Dear colleague,

The single-pass equilibrium conversion of trichlorosilane in your amine resin bed follows from the equilibrium constant alone if the liquid is an ideal mixture. Here I drop that assumption, derive the first correction, and evaluate it for K = 0.01 in a model liquid.

The other premises stay. Pure SiHCl₃ enters the bed and undergoes the single reaction

2 SiHCl₃ ⇌ SiH₂Cl₂ + SiCl₄.

The temperature T and pressure p are fixed, and no vapour forms. The resin is a catalyst that takes up no net material in the steady state, and the liquid leaves at chemical equilibrium. I label SiHCl₃, SiH₂Cl₂ and SiCl₄ as 1, 2 and 3. The conversion X is the fraction of the SiHCl₃ fed that has reacted. Since the reaction conserves the number of molecules, the outlet mole fractions are

x₁ = 1 − X,  x₂ = x₃ = X/2.  (1)

Write each chemical potential as μᵢ = μᵢ* + RT ln(γᵢxᵢ), where μᵢ* belongs to the pure liquid at T and p, R is the gas constant and γᵢ is the activity coefficient. The equilibrium condition μ₂ + μ₃ − 2μ₁ = 0 becomes

K = QΓ,  with Q = x₂x₃/x₁² and Γ = γ₂γ₃/γ₁²,  (2)

where ln K = −(μ₂* + μ₃* − 2μ₁*)/(RT). I take your K to be this constant, referred to the pure liquids.

Ideality enters at one step: setting Γ = 1. Equations (1) and (2) then give X/[2(1 − X)] = √K, so the ideal conversion is

X₀ = 2√K/(1 + 2√K),  (3)

which is 0.1667 for your bed. No factor of pressure appears in (3), but pressure can act through K. With ΔV = V₂ + V₃ − 2V₁ formed from the molar volumes of the pure liquids, ∂ln K/∂p = −ΔV/(RT), and hence ∂X₀/∂p = −X₀(1 − X₀)ΔV/(2RT). Thus X₀ is independent of pressure if ΔV = 0. Below, K is the value at the bed's own T and p.

In place of ideality, I take the molar excess Gibbs energy, divided by RT, to be

g = A₁₂x₁x₂ + A₁₃x₁x₃ + A₂₃x₂x₃.  (4)

This is the general polynomial of second degree in the mole fractions that vanishes for each pure liquid. Its three coefficients are dimensionless and independent of composition. With nᵢ the amounts and n their sum, ln γᵢ = ∂(ng)/∂nᵢ gives

ln γ₁ = A₁₂x₂ + A₁₃x₃ − g,
ln γ₂ = A₁₂x₁ + A₂₃x₃ − g,
ln γ₃ = A₁₃x₁ + A₂₃x₂ − g.

So A₁₂ and A₁₃ are the logarithms of the activity coefficients of the two products at infinite dilution in SiHCl₃. In ln Γ the terms in g cancel. Eliminating x₁ = 1 − x₂ − x₃ leaves

ln Γ = B + c₂x₂ + c₃x₃,  (5)

with B = A₁₂ + A₁₃, c₂ = A₂₃ − 3A₁₂ − A₁₃ and c₃ = A₂₃ − A₁₂ − 3A₁₃. For the compositions (1) this is B + CX, where C = A₂₃ − 2B. The equilibrium condition is now

f(X) + B + CX = ln K,  with f(X) = 2 ln[X/(2(1 − X))].  (6)

Equation (6) presupposes a single liquid phase, which we can secure as follows. Displace the composition along a direction (u₁, u₂, u₃) with u₁ + u₂ + u₃ = 0, and put s = |u₁| + |u₂| + |u₃|. The second derivative of the molar Gibbs energy over RT along that direction is

u₁²/x₁ + u₂²/x₂ + u₃²/x₃ + 2(A₁₂u₁u₂ + A₁₃u₁u₃ + A₂₃u₂u₃).

By the Cauchy–Schwarz inequality the first three terms sum to at least s². If A is the largest magnitude among the three coefficients, the rest has a magnitude of at most 2As²/3, because |u₁u₂| + |u₁u₃| + |u₂u₃| ≤ s²/3. For A < 3/2 the Gibbs energy is therefore strictly convex. The liquid does not split, and (6), which locates the minimum along the reaction path, has one root. I work within that range.

Now put X = X₀ + δ₁ + δ₂ + …, with δ₁ of first and δ₂ of second order in the coefficients, and abbreviate w = X₀(1 − X₀). At X₀ we have f = ln K, f′ = 2/w and f″ = −2(1 − 2X₀)/w². The first-order terms of (6) read 2δ₁/w + B + CX₀ = 0, so the correction we want is

δ₁ = −½ X₀(1 − X₀)[(A₁₂ + A₁₃)(1 − 2X₀) + A₂₃X₀].  (7)

Its sign has a direct meaning. Along the path (1), g = BX(1 − X)/2 + A₂₃X²/4, and the square bracket in (7) equals 2 dg/dX at X₀. The conversion falls if further reaction would raise the excess Gibbs energy.

The second-order terms of (6) read 2δ₂/w − (1 − 2X₀)δ₁²/w² + Cδ₁ = 0, which gives

δ₂ = (1 − 2X₀)δ₁²/(2w) − wCδ₁/2.  (8)

At your K, equation (7) becomes

δ₁ = −0.0463(A₁₂ + A₁₃) − 0.0116 A₂₃.

Each coefficient coupling a product to SiHCl₃ carries 4.0 times the weight of the coefficient coupling the products to each other. For X₀ < 1/2, as here, the weights share one sign, so

|δ₁|/X₀ ≤ ½(1 − X₀)(2 − 3X₀)A = 0.625 A.

To first order, then, (3) holds to a relative error of 1% if no coefficient exceeds 0.016 in magnitude.

For a definite size I assume A₁₂ = 0.1, A₁₃ = 0.1 and A₂₃ = 0.3. These are parameters of a model liquid, and the numbers that follow are the model's rather than properties of real chlorosilane mixtures. They give δ₁ = −0.0127 and δ₂ = 3.01 × 10⁻⁴, and the conversion comes out as follows.

Ideal mixture, equation (3): 0.16667
With the first correction: 0.15394
With the first and second corrections: 0.15424
Numerical root of (6): 0.15424

The first correction lowers the conversion by 1.27 percentage points, or 7.64% of its ideal value. The numerical root lies 7.46% below the ideal value, so (7) overstates the loss by 2.5% of that loss. Each mole of SiH₂Cl₂ made in one pass takes 2/X moles of feed, and this figure rises from 12 to 13.0.

The conversion X is plotted at K = 0.01 against a factor λ that multiplies all three coefficients A₁₂ = 0.1, A₁₃ = 0.1 and A₂₃ = 0.3, so that λ = 0 is the ideal mixture and λ = 1 the model liquid. The first correction gives the tangent at λ = 0 and lies below the numerical root on both sides: it overstates the loss for positive λ and understates the gain for negative λ. With the second correction added, the result follows the root closely over the whole range shown, throughout which the liquid remains a single phase.

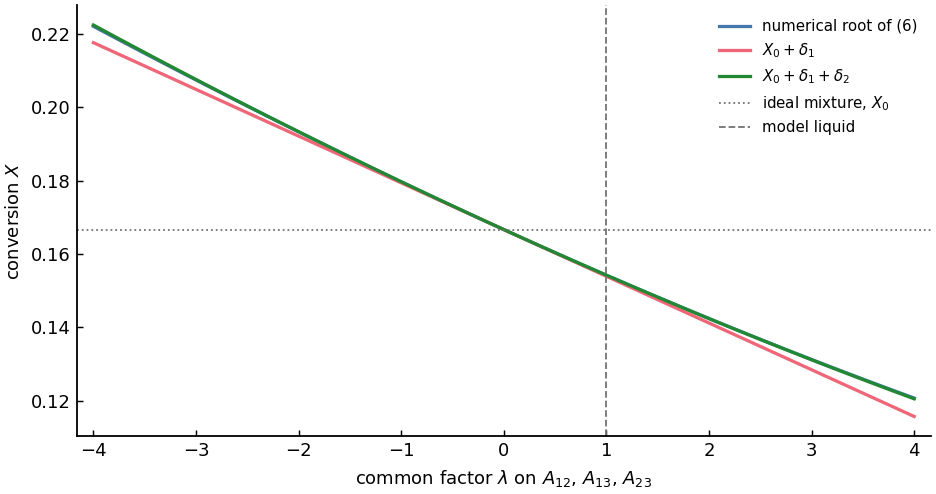

Before applying (7), check how your K was defined. In the model, an analysis of the outlet returns the mole-fraction quotient Q = K/Γ = 0.00831, which is 17% below K. If your 0.01 is itself such a quotient, taken from pure SiHCl₃ equilibrated at the same T and p, it already contains Γ. Equation (3) with Q in place of K then gives the conversion directly, and adding (7) would count the nonideality twice.

You can probe Γ by adding either product to the feed, since (2) and (5) hold for any equilibrium composition:

ln Q = (ln K − B) − c₂x₂ − c₃x₃.  (9)

A drift of Q with composition reveals nonideality, but a constant Q does not exclude it. For A₁₂ = A₁₃ = a and A₂₃ = 4a, both c₂ and c₃ vanish, and Q = K exp(−2a) for every feed. With an assumed a = 0.1, the bed would obey the ideal mass-action law at all compositions and yet convert pure SiHCl₃ to the extent 0.153 instead of 0.167.

More generally, outlet analyses fix at most the three combinations ln K − B, c₂ and c₃ of four unknowns. A vapour–liquid measurement at the bed temperature can supply the fourth datum. Take the vapour as an ideal gas, and the liquid's chemical potentials as independent of pressure between that measurement and the bed. The partial pressure of SiCl₄ over an unreacted solution in SiHCl₃ is then p₃ = γ₃x₃p₃*, where p₃* is the vapour pressure of pure SiCl₄. The limit of ln[p₃/(x₃p₃*)] as x₃ → 0 is A₁₃. With c₂ and c₃ from (9), you obtain A₁₂ = A₁₃ − (c₂ − c₃)/2 and A₂₃ = c₃ + A₁₂ + 3A₁₃. The intercept of (9) then gives K, and (7) gives the first correction for your own liquid.